\section*{Flat-band capacitance: a wrong attempt and its repair}

The attempt below is \textbf{wrong}: it evaluates a $0/0$ form numerically and finds no capacitance at flat band. At each prompt, predict the next step before reading on.

\subsection*{Premises}

A uniform, nondegenerate p-type substrate fills $x\ge 0$. Its acceptors are fully ionised, and both carrier types stay in equilibrium with the signal (the low-frequency condition). The potential $\psi$ is zero in the neutral bulk and $\psi_s$ at the surface. Charges and capacitances are per unit area, $q$ is the elementary charge and $\varepsilon_s$ the permittivity. The bulk densities obey $p_0-n_0=N_A$ and $p_0n_0=n_i^2$. Define
\begin{equation}
v=\frac{q\psi}{kT},\quad u=\frac{q\psi_s}{kT},\quad r=\frac{n_0}{p_0},\quad L=\sqrt{\frac{\varepsilon_s kT}{q^2p_0}}.
\end{equation}

Take a model of p-Si with $N_A=10^{15}\,\mathrm{cm^{-3}}$ at $450$ K. The dielectric constant $11.7$ (compiled value at 300 K, Ioffe Institute) is assumed unchanged on heating. We also assume $n_i=5 \times 10^{13}\,\mathrm{cm^{-3}}$ at this temperature, an insulator capacitance $C_i=100\,\mathrm{nF/cm^2}$ and no interface traps. All numerical results belong to this model, starting with $r=0.00249$ and $L=158$ nm.

With $p=p_0e^{-v}$ and $n=n_0e^{v}$, Poisson's equation reads
\begin{equation}\label{poisson}
L^2\frac{d^2v}{dx^2}=G(v),\qquad G(v)=1-e^{-v}+r(e^v-1).
\end{equation}
Multiply by $dv/dx$ and integrate from the field-free bulk to get $L^2(dv/dx)^2=2F^2$, where $F\ge0$ and
\begin{equation}
F^2(v)=e^{-v}+v-1+r(e^v-v-1).
\end{equation}
Since $|v|$ decays into the bulk, Gauss's law gives the semiconductor charge
\begin{equation}\label{charge}
Q_s=-\operatorname{sgn}(u)\,\frac{\sqrt2\,\varepsilon_s kT}{qL}\,F(u).
\end{equation}

\subsection*{The wrong attempt}

Differentiate, using $2F\,dF/du=G$ and the fact that $G$ has the sign of $u$:
\begin{equation}\label{cap}
C_s=-\frac{dQ_s}{d\psi_s}=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{|1-e^{-u}+r(e^u-1)|}{F(u)}.
\end{equation}

\emph{Predict: what happens on inserting the flat-band value $u=0$?}

Numerator and denominator both vanish. To force a number out, the attempt adds a small guard $\delta=10^{-8}$ under the root:
\begin{equation}\label{guard}
\widetilde C_s(u)=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{|G(u)|}{\sqrt{F^2(u)+\delta}}.
\end{equation}
It then concludes
\begin{equation}\label{wrong}
C_s(0)=\widetilde C_s(0)=\frac{\varepsilon_s}{\sqrt2\,L}\,\frac{0}{\sqrt\delta}=0\qquad\textbf{(wrong)}.
\end{equation}
The gate capacitance, the series combination $C=C_iC_s/(C_i+C_s)$, then vanishes too.

\subsection*{The symptom}

\emph{Predict: do the neighbouring points support this zero?}

At $u=-0.01$ and $u=+0.01$, Eq.~\eqref{guard} gives $65.8$ and $65.4\,\mathrm{nF/cm^2}$. The zero sits at the bottom of a narrow notch. For $u\ne0$,
\begin{equation}
\frac{\widetilde C_s}{C_s}=\frac{F}{\sqrt{F^2+\delta}},
\end{equation}
which equals $1/2$ where $F^2=\delta/3$. To leading order $F^2=(1+r)u^2/2$, so the notch has half depth at
\begin{equation}
|u|=\sqrt{\frac{2\delta}{3(1+r)}}=8.15 \times 10^{-5}.
\end{equation}
This gives the error away: the width is set by $\delta$, which appears nowhere in Poisson's equation.

\subsection*{The faulty line}

\emph{Predict: which equation fails, and would a smaller guard cure it?}

The faulty line is Eq.~\eqref{wrong}. Equation~\eqref{cap} came from dividing by $F$, so it holds for $u\ne0$ and assigns no value at flat band. There $|G|$ and $F$ both vanish in proportion to $|u|$, and the capacitance lies in the ratio of their slopes. The guard removes the zero of the denominator and keeps that of the numerator. Every $\delta>0$ therefore gives the same wrong answer; a smaller one merely narrows the notch.

How does the notch change with the size of the guard? The plot shows Eq.~\eqref{cap} and, for three guards, Eq.~\eqref{guard} against positive $u$ on a logarithmic axis, for the model at 450 K with $r=0.00249$. As $u\to0$ the unguarded $C_s$ levels off at $65.6\,\mathrm{nF/cm^2}$, while every guarded curve falls towards zero, with its half-depth point moving in proportion to $\sqrt\delta$.

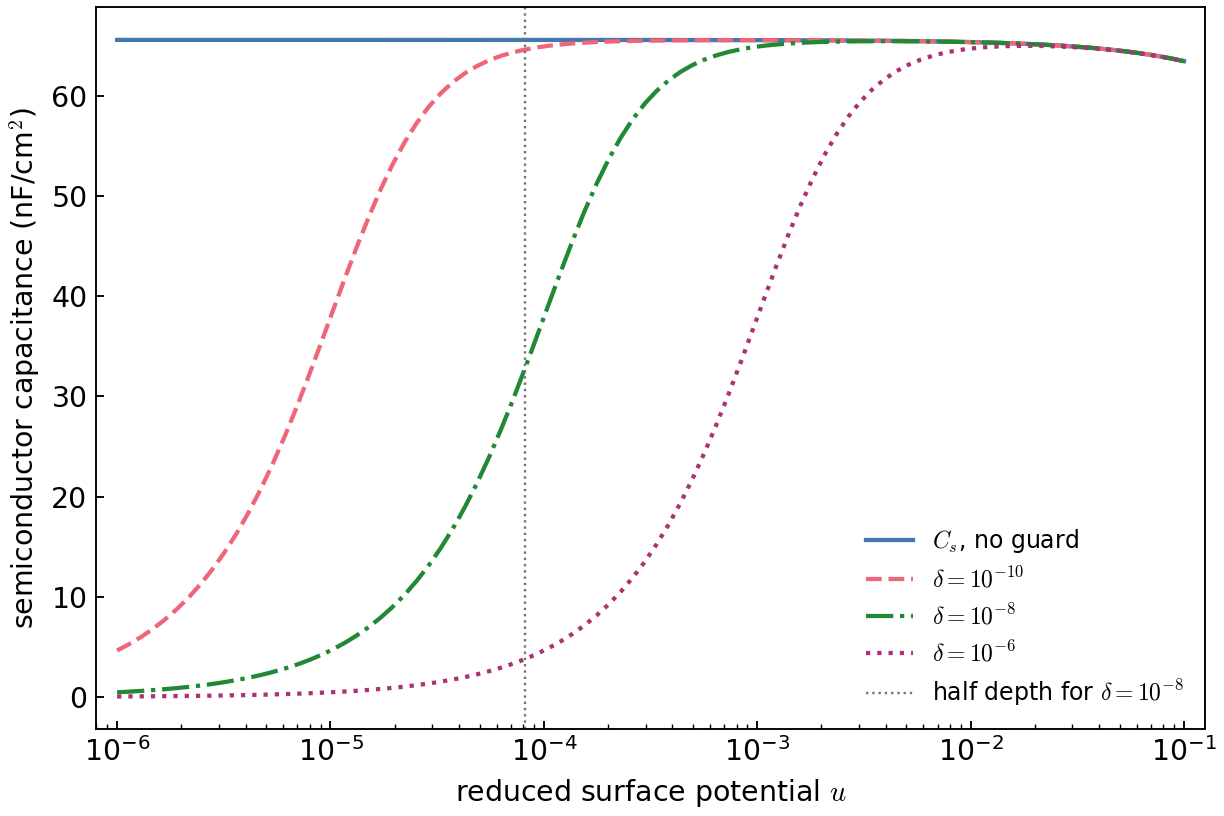

\subsection*{The mended derivation}

\emph{Predict: which power of $u$ leads in the charge?}

Expand the exponentials before inserting any number, and write $a=(1-r)/(1+r)$:
\begin{equation}
F^2=\frac{1+r}{2}\,u^2\left[1-\frac{a u}{3}+O(u^2)\right].
\end{equation}
The square root contains $|u|$, and $\operatorname{sgn}(u)\,|u|=u$, so Eq.~\eqref{charge} becomes
\begin{equation}
Q_s=-\frac{\varepsilon_s kT}{qL}\sqrt{1+r}\left[u-\frac{a u^2}{6}+O(u^3)\right].
\end{equation}
The charge passes smoothly through zero with a nonzero slope. Differentiating gives
\begin{equation}
C_s=\frac{\varepsilon_s}{L}\sqrt{1+r}\left[1-\frac{a u}{3}+O(u^2)\right],
\end{equation}
and hence the limit of Eq.~\eqref{cap} from either side:
\begin{equation}\label{right}
C_s(0)=\frac{\varepsilon_s}{L}\sqrt{1+\frac{n_0}{p_0}}.
\end{equation}
This tends to $\varepsilon_s/L$ as $n_0/p_0\to0$.

\emph{Predict: can you reach this result without meeting $0/0$?}

Linearise Eq.~\eqref{poisson} to $L^2\,d^2v/dx^2=(1+r)v$. The decaying solution is $v=ue^{-x/\lambda}$ with $\lambda=L/\sqrt{1+r}$. Gauss's law gives $Q_s=-\varepsilon_s\psi_s/\lambda$, so $C_s(0)=\varepsilon_s/\lambda$, which is Eq.~\eqref{right}. Holes and electrons both screen, through the sum $p_0+n_0$.

\subsection*{The size of the error}

\emph{Predict: how much of the flat-band capacitance did the attempt lose?}

In the model at $450$ K, $\varepsilon_s/L=65.50\,\mathrm{nF/cm^2}$. The electrons raise this by $0.12$\,\%, to
\begin{equation}
C_s(0)=65.59\,\mathrm{nF/cm^2}.
\end{equation}
The gate capacitance at flat band is then $39.6\,\mathrm{nF/cm^2}$, or $0.396\,C_i$. The attempt gave zero for both capacitances, so it lost the whole of each, an error of $100$\,\% for any positive guard.